CAPACITANCE TRANSIENT OF A MAJORITY-CARRIER TRAP IN A DEPLETED JUNCTION

When electrons leave traps in the depletion region of an n-type junction, the space charge becomes more positive. At fixed bias the depletion region then narrows and the capacitance rises. At fixed capacitance the bias must rise instead. Two derivations below connect these signals to the trapped density without requiring that density to be small.

1. Model and notation

The example is electron-irradiated n-type silicon with vacancy–oxygen (VO) centres. The model contains a single electron trap to represent VO, assumed acceptor-like: neutral when empty and negative when filled. Other irradiation defects are left out.

The junction plane is at x = 0, and the depleted n-type layer occupies 0 < x < W. The other side is a metal or a p-type region doped so heavily that its potential drop is neglected. The symbols are:

q: elementary charge, positive
ε: permittivity of the semiconductor
N: net density of positive fixed charge, in units of q, with all traps empty
N_T: trap density, with N_T < N
n_T(t): density of filled traps in the depleted layer
V: total potential drop across the layer, the sum of reverse bias and built-in drop
C: capacitance per unit area
e_n: electron emission rate of a filled trap

For the acceptor-like trap, N equals the donor density N_d. Filling a trap removes one unit of positive charge, so the space-charge density is

ρ(t) = q[N − n_T(t)].

At t = 0 a filling pulse has just ended, and every trap in the depleted layer holds an electron. Capture and hole emission are neglected there, and e_n is the same at every depth. The rate equation dn_T/dt = −e_n n_T then gives

n_T(t) = N_T exp(−e_n t).

Near x = W lies a transition region, called the lambda region, where the trap level is below the bulk Fermi level and traps remain filled. Its width is set to zero.

The results to be derived are as follows. A subscript ∞ marks the value after all traps have emptied.

Fixed V:
C(t) = C_∞ √[1 − n_T(t)/N]

Fixed C, and therefore fixed W:
V_∞ − V(t) = qW² n_T(t)/(2ε)

2. First derivation: Poisson's equation

Step 1. Potential drop.

The field vanishes at the edge x = W. For a charge density ρ(x), one integration of Poisson's equation from the edge gives the field

E(x) = −(1/ε) ∫ₓᵂ ρ(x′) dx′.

The potential difference between the edge and the junction plane is minus the integral of E from 0 to W. Exchanging the order of integration gives

V = (1/ε) ∫₀ᵂ x ρ(x) dx.

For uniform ρ this becomes

V = ρW²/(2ε).

Step 2. Capacitance.

A small test voltage is applied. Its period is short compared with 1/e_n, and traps keep their charge during that period. Free electrons follow the voltage.

Let the edge move by δW, and let ρ_e be the positive fixed-charge density in the thin layer that is uncovered or covered. To first order,

δQ = ρ_e δW
δV = Wρ_e δW/ε.

Their ratio is

C = δQ/δV = ε/W.

The density ρ_e cancels. The capacitance therefore gives the position of the edge even if trap occupancy differs on its two sides.

Step 3. Fixed bias.

Solving the potential equation for W and inserting it into C = ε/W gives

W(t) = √[2εV/ρ(t)]
C(t) = √[½ερ(t)/V].

After emission is complete, ρ_∞ = qN. Dividing C(t) by C_∞ at the same V removes ε and V:

C(t)/C_∞ = √[ρ(t)/ρ_∞] = √[1 − n_T(t)/N].

The use of one value of n_T throughout the layer must be consistent with the moving edge. Since ρ rises as traps empty, W falls. Every point inside the layer at time t has therefore been depleted since t = 0, and its traps have emitted for the same time. The assumed uniform occupancy is maintained.

Step 4. Fixed capacitance.

A feedback circuit now adjusts the bias to keep C constant. Because C = ε/W, it also keeps W constant. The potential equation gives

V(t) = q[N − n_T(t)]W²/(2ε).

Subtracting this from its final value gives

V_∞ − V(t) = qW² n_T(t)/(2ε) = [qW²N_T/(2ε)] exp(−e_n t).

The voltage is linear in n_T, so its transient is exponential for any N_T < N within this model. With the built-in drop held constant, the applied reverse bias changes by the same amount as V.

3. Second derivation: energy stored in the field

This route starts from Gauss's law and the work needed to separate charge.

Step 1. Energy as a function of charge.

Let Q be the positive charge per unit area in the depleted layer. The opposite charge −Q lies at the junction plane. For uniform ρ, the width is Q/ρ, and Gauss's law gives the field magnitude

|E(x)| = (Q − ρx)/ε.

The field energy per unit area is

U(Q) = ∫₀^(Q/ρ) (Q − ρx)²/(2ε) dx = Q³/(6ερ).

Step 2. Voltage from work.

With the trap charges frozen, transfer electrons carrying total charge magnitude δQ per unit area from the depletion edge to the junction plane. This increases Q by δQ. The work is VδQ and is stored in the field, so

V = dU/dQ = Q²/(2ερ).

Step 3. Capacitance from curvature.

Since C = dQ/dV, its reciprocal is the second derivative of the energy:

1/C = d²U/dQ² = Q/(ερ).

This derivative describes a small reduction of Q, for which electrons cover part of the layer of density ρ. A small increase of Q uncovers fixed charge outside the old edge, where the density may be ρ_e instead. Let W₀ be the old width. The energy for the increase is

U₊(Q) = ∫₀^W₀ (Q − ρx)²/(2ε) dx + (Q − ρW₀)³/(6ερ_e).

Its second derivative at Q = ρW₀ is W₀/ε, which equals Q/(ερ) at that point. Both directions of the test signal thus give the same capacitance.

Step 4. Fixed bias.

The work equation gives Q = √(2ερV). Substitution into C = ερ/Q yields

C(t) = √[½ερ(t)/V].

With V fixed, C² is proportional to ρ. Comparing time t with the fully emitted state gives

C(t)² / C_∞² = [N − n_T(t)]/N.

The positive square root is the fixed-bias result. As ρ rises, the width Q/ρ = √(2εV/ρ) falls, so the uniform occupancy is again consistent with the edge motion.

Step 5. Fixed capacitance.

Now eliminate Q by using Q = ερ/C. The work equation becomes

V(t) = ερ(t)/(2C²) = εq[N − n_T(t)]/(2C²).

Hence

V_∞ − V(t) = εq n_T(t)/(2C²).

The width is W = Q/ρ = ε/C. Replacing C by ε/W gives qW²n_T(t)/(2ε), the result of the first route.

4. What each route assumes

Both routes use these premises:

• The junction is one-sided and planar, with uniform N, N_T and ε.
• The depleted layer contains no free-carrier charge and has a sharp edge.
• The lambda region has zero width, and all traps in the layer are filled at t = 0.
• Emission follows one rate e_n, with no capture in the depleted layer.
• Traps keep their charge during a test period, while free electrons follow the test signal.
• Either V or C is held constant throughout the transient.

The Poisson route also uses zero field at the depletion edge and a small displacement of that edge. Its general voltage integral and the relation C = ε/W allow ρ to vary with depth. Uniformity enters when the integral is reduced to ρW²/(2ε).

The energy route uses a linear, loss-free dielectric, so the field energy density is εE²/2. It also requires reversible charge transfer with trap charges frozen. Uniformity enters at the start, in the expression for U(Q).

5. The small-signal limit

Define u(t) = n_T(t)/N and s(t) = C(t)/C_∞ = √[1 − u(t)]. The relative capacitance change is

ΔC/C_∞ = s − 1 = −u/(1 + s).

When N_T/N tends to zero, s tends to 1. The leading term is therefore

ΔC/C_∞ ≈ −½(N_T/N) exp(−e_n t).

The full fixed-bias deficit 1 − s exceeds the small-signal deficit u/2 by

(1 − s) − u/2 = (1 − s)²/2.

The linear form thus understates the deficit whenever filled traps are present. Inverting the initial signal with the linear form gives an apparent trap density

N_T,app = 2[1 − C(0)/C_∞]N.

The full form gives

N_T = N[1 − C(0)²/C_∞²].

The apparent density is too high by N[1 − C(0)/C_∞]².

The initial capacitance deficit 1 − C(0)/C_∞ at fixed bias is plotted against the trap fraction N_T/N in the full and the linear form, with all traps filled at t = 0. The two curves start out together, and the full form then rises increasingly above the straight line. The vertical line marks the trap fraction of the worked example below, 30 percent.

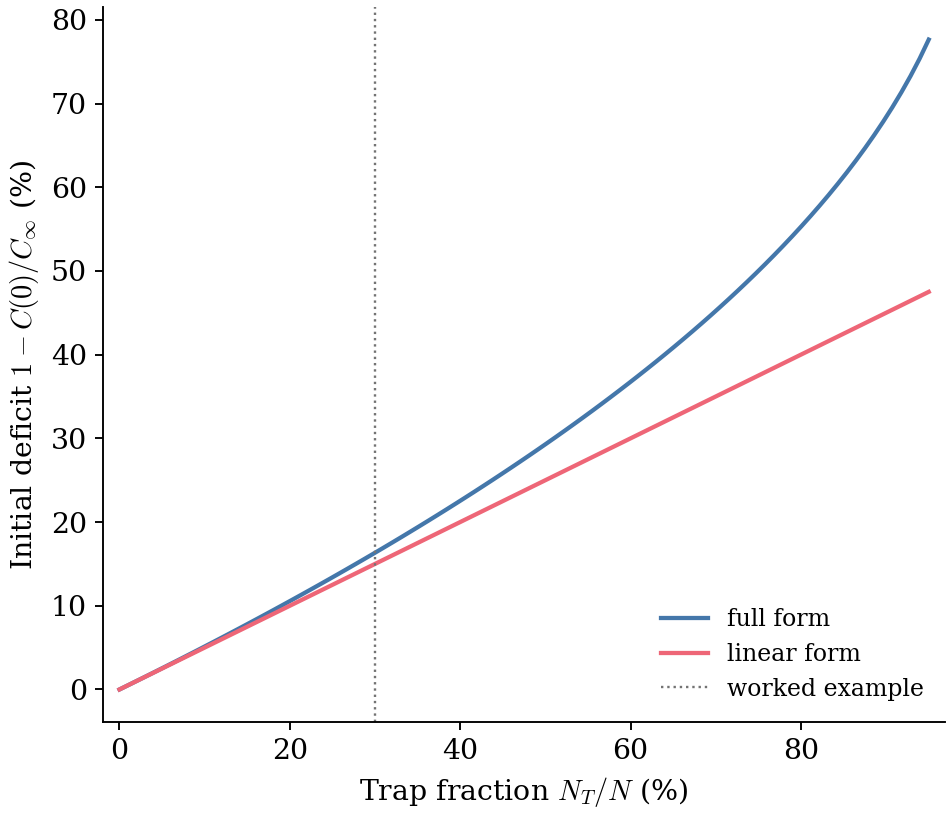

The time dependence also changes. Differentiating s² = 1 − u gives ds/dt = ½e_n u/s. The instantaneous logarithmic decay rate of the deficit is therefore

−d ln(1 − s)/dt = ½e_n(1 + s)/s.

This rate exceeds e_n while s < 1 and approaches e_n as the traps empty. A logarithmic plot of the capacitance deficit is consequently curved even though the model has one emission rate. The quantity

1 − C(t)²/C_∞² = (N_T/N) exp(−e_n t)

is a single exponential. Its logarithm has slope −e_n.

6. Worked example: traps at 30 percent of the doping

Take N_d = 10¹⁵ cm⁻³, N_T/N_d = 30 percent and V = 10 V. The emission rate is an assumed model parameter, e_n = 50 s⁻¹. The relative permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute) and is adopted for the model.

At fixed bias the results are:

Initial width: 4.30 µm
Final width: 3.60 µm
Initial capacitance: 2.41 nF/cm²
Final capacitance: 2.88 nF/cm²

The deficit 1 − C/C_∞ decays as follows:

e_n t = 0: full form 16.3 percent; linear form 15.0 percent
e_n t = 1: full form 5.68 percent; linear form 5.52 percent
e_n t = 2: full form 2.05 percent; linear form 2.03 percent

Reading the initial deficit with the linear form gives a trap density of 32.7 percent of N_d. This is 8.89 percent above the density put into the model. The initial logarithmic slope gives an apparent emission rate of 54.9 s⁻¹, compared with the input value of 50 s⁻¹.

For constant-capacitance operation, choose W equal to the final width above. The total potential drop starts at 7.00 V and rises to 10 V. The transient amplitude is 3.00 V, and its logarithmic slope gives e_n directly.

7. Effect on a two-time rate window

Deep-level transient spectroscopy can use capacitance readings at two times, t₁ and t₂, with t₁ < t₂. Define the normalised signal

S = [C(t₂) − C(t₁)]/C_∞ = s₂ − s₁.

A temperature scan changes e_n. Assume here that N_T/N stays constant during the scan. The signal vanishes for e_n → 0 and for e_n → ∞ and is positive between them, so it has a maximum. Setting dS/de_n to zero gives

(t₂/t₁) exp[−e_n(t₂ − t₁)] = s₂/s₁.

At the maximum,

e_n = [ln(t₂/t₁) − ln(s₂/s₁)]/(t₂ − t₁).

The values s₁ and s₂ depend on e_n, so this equation is solved numerically. In the small-trap limit, s₂/s₁ tends to 1 and the familiar rate-window value is ln(t₂/t₁)/(t₂ − t₁). For a finite trap density, s₂ > s₁, so the true emission rate at the maximum is lower.

With t₁ = 10 ms, t₂ = 20 ms and the same trap fraction, the small-trap formula assigns 69.3 s⁻¹ to the maximum. The full model gives 65.1 s⁻¹. The assigned rate is too high by 6.53 percent.

8. Extracting the trap density

The calculation for a fixed-bias measurement has three steps.

First, use the final capacitance and total potential drop to find

N = 2C_∞²V/(qε).

Second, square the measured capacitance ratio and form 1 − C(t)²/C_∞². Fit this quantity to one exponential. Its decay rate is e_n.

Third, extrapolate the fit to t = 0. The intercept is N_T/N, and multiplication by N gives N_T.

The charge type of the trap determines how N relates to the doping. For an acceptor-like trap, N = N_d. A donor-like trap is positive when empty and neutral when filled, so N = N_d + N_T. With the same ratio N_T/N_d, the initial value of C/C_∞ is 0.837 for the acceptor-like trap and 0.877 for the donor-like trap. In both cases the square-root law holds when N is the net fixed-charge density with traps empty.